\section*{Comments on the cell size of Si(111): do the corners ignore each other?}

\paragraph{At the energy formula.}
Take a dimer--adatom--stacking-fault (DAS) supercell of $N\times N$ surface cells, $N$ odd. Its energy has an area part $N^2e_0$, a gain $-wN$ from the walls, whose length grows as $N$, and a cost $c$ for its one corner hole. Here $w,c>0$. Division by $N^2$ gives the energy per $1\times1$ cell,
\begin{equation}
e(N)=e_0-\frac{w}{N}+\frac{c}{N^2}.
\label{eq:e}
\end{equation}
The assumption examined here sits in the last term: $c$ is the same number for every $N$, although the corners move apart as $N$ grows. In other words, corners do not interact.

\paragraph{At the degeneracy.}
Setting $e(N)=e(N+2)$ and dividing by $1/N-1/(N+2)$ leaves $w=c\,[1/N+1/(N+2)]$, so
\begin{equation}
\frac{c}{w}=\frac{N(N+2)}{2N+2}.
\label{eq:deg}
\end{equation}
The pairs $(5,7)$ and $(7,9)$ give $35/12$ and $63/16$. Between these values $7\times7$ beats both neighbours. It then beats every other odd $N$ too, because $e$ is a strictly convex function of $x=1/N$.

\paragraph{At ``9$\times$9 is an excited state''.}
For the interior of an extended $9\times9$ domain, with its border left out, the excitation energy per $1\times1$ cell is
\begin{equation}
\Delta_0=e(9)-e(7)=\frac{2w}{63}-\frac{32c}{63^2}
=\frac{32w}{63^2}\left(\frac{63}{16}-\frac{c}{w}\right).
\label{eq:gap}
\end{equation}
It is a difference of two terms that cancel at the edge of the window. A small change in the corner energy therefore has to be compared with $\Delta_0$, not with $c$.

\paragraph{Dropping the assumption: what a corner does to the substrate.}
Let each corner exert fixed tangential forces on an isotropic, linearly elastic half space with shear modulus $\mu$ and Poisson ratio $\nu$. The walls keep their term $-w/N$ and exert no forces in this model. A corner at rest exerts no net force and no net torque, so its leading term is a symmetric force-dipole tensor. The threefold axis through the corner makes that tensor isotropic in the plane: $f_i=-P\,\partial_i\delta(\mathbf r)$, with $P$ an energy.

A tangential point force $F_j$ on the surface produces the tangential surface displacement $G_{ij}F_j$ (Cerruti's solution), with
\begin{equation}
G_{ij}(\mathbf r)=\frac{1}{2\pi\mu r}\left[(1-\nu)\,\delta_{ij}+\nu\,\frac{r_ir_j}{r^2}\right].
\end{equation}

\paragraph{The sign of the interaction.}
With fixed forces the equilibrium energy, including the potential of the forces, is $-\tfrac12\int f_iu_i\,d^2r$. The cross term of two corners is thus $-\int\!\!\int f^{(1)}_iG_{ij}f^{(2)}_j$. Integration by parts moves one derivative to each argument of $G_{ij}(\mathbf r-\mathbf r')$. The derivative with respect to $\mathbf r'$ brings a second minus sign, so
\begin{equation}
U(r)=P^2\,\partial_i\partial_jG_{ij}=\frac{(1-\nu)P^2}{2\pi\mu\,r^3}.
\label{eq:U}
\end{equation}
The last step uses $\partial_i\partial_i(1/r)=1/r^3$ in the plane and $\partial_j(r_ir_j/r^3)=0$ for $r\neq0$. Since $\nu<1$ and $\mu>0$, equal corners repel. The self-energy of each corner does not depend on $N$ and belongs to $c$, which now means the cost of an isolated corner.

\paragraph{The sum over corners.}
The corners form a triangular lattice of period $Na$, where $a$ is the $1\times1$ period. Define
\begin{equation}
g=\frac{(1-\nu)P^2}{2\pi\mu a^3},\qquad
S=\sum_{(m,n)\neq(0,0)}\frac{1}{(m^2+mn+n^2)^{3/2}} .
\end{equation}
Each corner carries half of its pair energies, $gS/(2N^3)$, and there is one corner per $N^2$ cells. Hence
\begin{equation}
e(N)=e_0-\frac{w}{N}+\frac{c}{N^2}+\frac{\kappa}{N^5},\qquad \kappa=\frac{gS}{2}.
\label{eq:new}
\end{equation}
Higher force multipoles put further derivatives on $G_{ij}$. Each derivative adds a factor $1/r$, so they enter at $N^{-6}$ or beyond. The term $\kappa/N^5$ is the first correction in powers of $1/N$.

\paragraph{The value of $S$.}
The number of integer pairs with $m^2+mn+n^2=q$, for $q\geq1$, is $6\sum_{d|q}\chi(d)$, where $\chi(d)=1,-1,0$ for $d\equiv1,2,0$ modulo 3. The lattice sum therefore factorises into $6\,\zeta(3/2)\sum_d\chi(d)d^{-3/2}$. Writing $d^{-3/2}$ as an integral over $\sqrt t\,e^{-dt}$ and summing the geometric series gives
\begin{equation}
S=6\,\zeta(3/2)\,\frac{2}{\sqrt\pi}\int_0^\infty\frac{\sqrt t\,dt}{1+e^{t}+e^{-t}},
\end{equation}
which is 11.034.

\paragraph{The corrected boundary.}
Equating $e(N)$ and $e(N+2)$ in \eqref{eq:new} gives
\begin{equation}
\frac{c}{w}=\frac{N(N+2)}{2N+2}-\frac{\kappa}{w}\,
\frac{N^{-5}-(N+2)^{-5}}{N^{-2}-(N+2)^{-2}}.
\label{eq:newdeg}
\end{equation}
Repulsion lowers each boundary, because the larger cell keeps its corners farther apart. The neighbour test still suffices: the second derivative of the energy with respect to $x=1/N$ is $2c+20\kappa x^3>0$. The excitation energy of the $9\times9$ domain becomes
\begin{equation}
\Delta=\Delta_0-\kappa\left(7^{-5}-9^{-5}\right).
\label{eq:final}
\end{equation}

\paragraph{Numbers for the 9$\times$9 domain.}
The substrate enters through the elastic constants of silicon, $C_{11}=$ 165.64 GPa, $C_{12}=$ 63.94 GPa and $C_{44}=$ 79.51 GPa (compiled values, Oses 2018). The isotropic half space is given their Voigt averages, with bulk modulus $B$:
\begin{equation}
B=\frac{C_{11}+2C_{12}}{3},\qquad
\mu=\frac{C_{11}-C_{12}+3C_{44}}{5},\qquad
\nu=\frac{3B-2\mu}{2(3B+\mu)}.
\end{equation}
This gives $\mu=$ 68.0 GPa and $\nu=$ 0.218. The remaining parameters are assumed: $w=$ 0.4 eV, $c=$ 1.4 eV, $P=$ 5 eV and $a=$ 0.38 nm. The results below are therefore those of the model. They are:

\begin{center}
\begin{tabular}{ll}
\hline
Quantity & Value \\
\hline
$c/w$ & 3.50 \\
pair energy scale $g$ & 0.134 eV \\
$\kappa$ & 0.737 eV \\
$\Delta_0$ per $1\times1$ cell & 1.41 meV \\
reduction $\Delta_0-\Delta$ per $1\times1$ cell & 0.0314 meV \\
reduction relative to $\Delta_0$ & 2.22 \% \\
$\Delta_0$ per $9\times9$ supercell area & 114 meV \\
reduction per $9\times9$ supercell area & 2.54 meV \\
\hline
\end{tabular}
\end{center}

With these parameters $7\times7$ remains the ground state and $9\times9$ remains an excited state.

\paragraph{What moves, and by how much.}
The upper boundary of the $7\times7$ window falls from $63/16$ by 0.00973, and the lower one falls from $35/12$ by 0.0245. The lower boundary moves more, so the window widens while it shifts down. At fixed $\kappa$ the relative correction grows without bound as $c/w$ approaches $63/16$ from below, since $\Delta_0$ vanishes there and the reduction does not.

\paragraph{How strong would the corners have to be?}
The reduction scales as $P^2$. At the same $w$, $c$, $a$ and elastic constants, the $7\times7$ and $9\times9$ energies become equal at
\begin{equation}
P_*=P\sqrt{\frac{\Delta_0}{\kappa\,(7^{-5}-9^{-5})}},
\end{equation}
where $\kappa$ is the value belonging to $P$. This gives $P_*=$ 33.5 eV. For smaller force dipoles the interior of the $9\times9$ domain stays above $7\times7$ in energy.

Equating the $7\times7$ and $9\times9$ energies means finding the zero of $\Delta$ in \eqref{eq:final}, which is plotted here against $P$ for $w=$ 0.4 eV, $c=$ 1.4 eV, $a=$ 0.38 nm and the elastic constants above. At the assumed $P=$ 5 eV the curve still lies close to $\Delta_0$, the value for corners that ignore each other. It then bends down as $P^2$ and reaches zero at $P_*=$ 33.5 eV, beyond which $9\times9$ lies below $7\times7$.

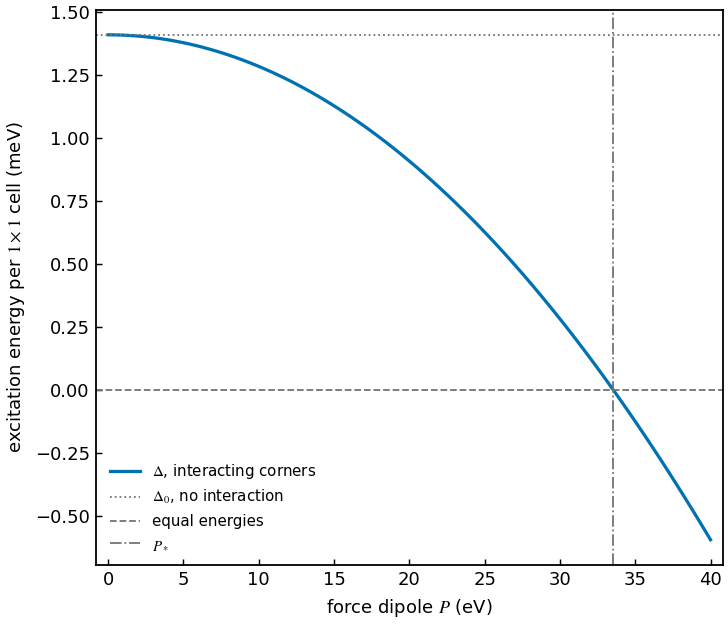

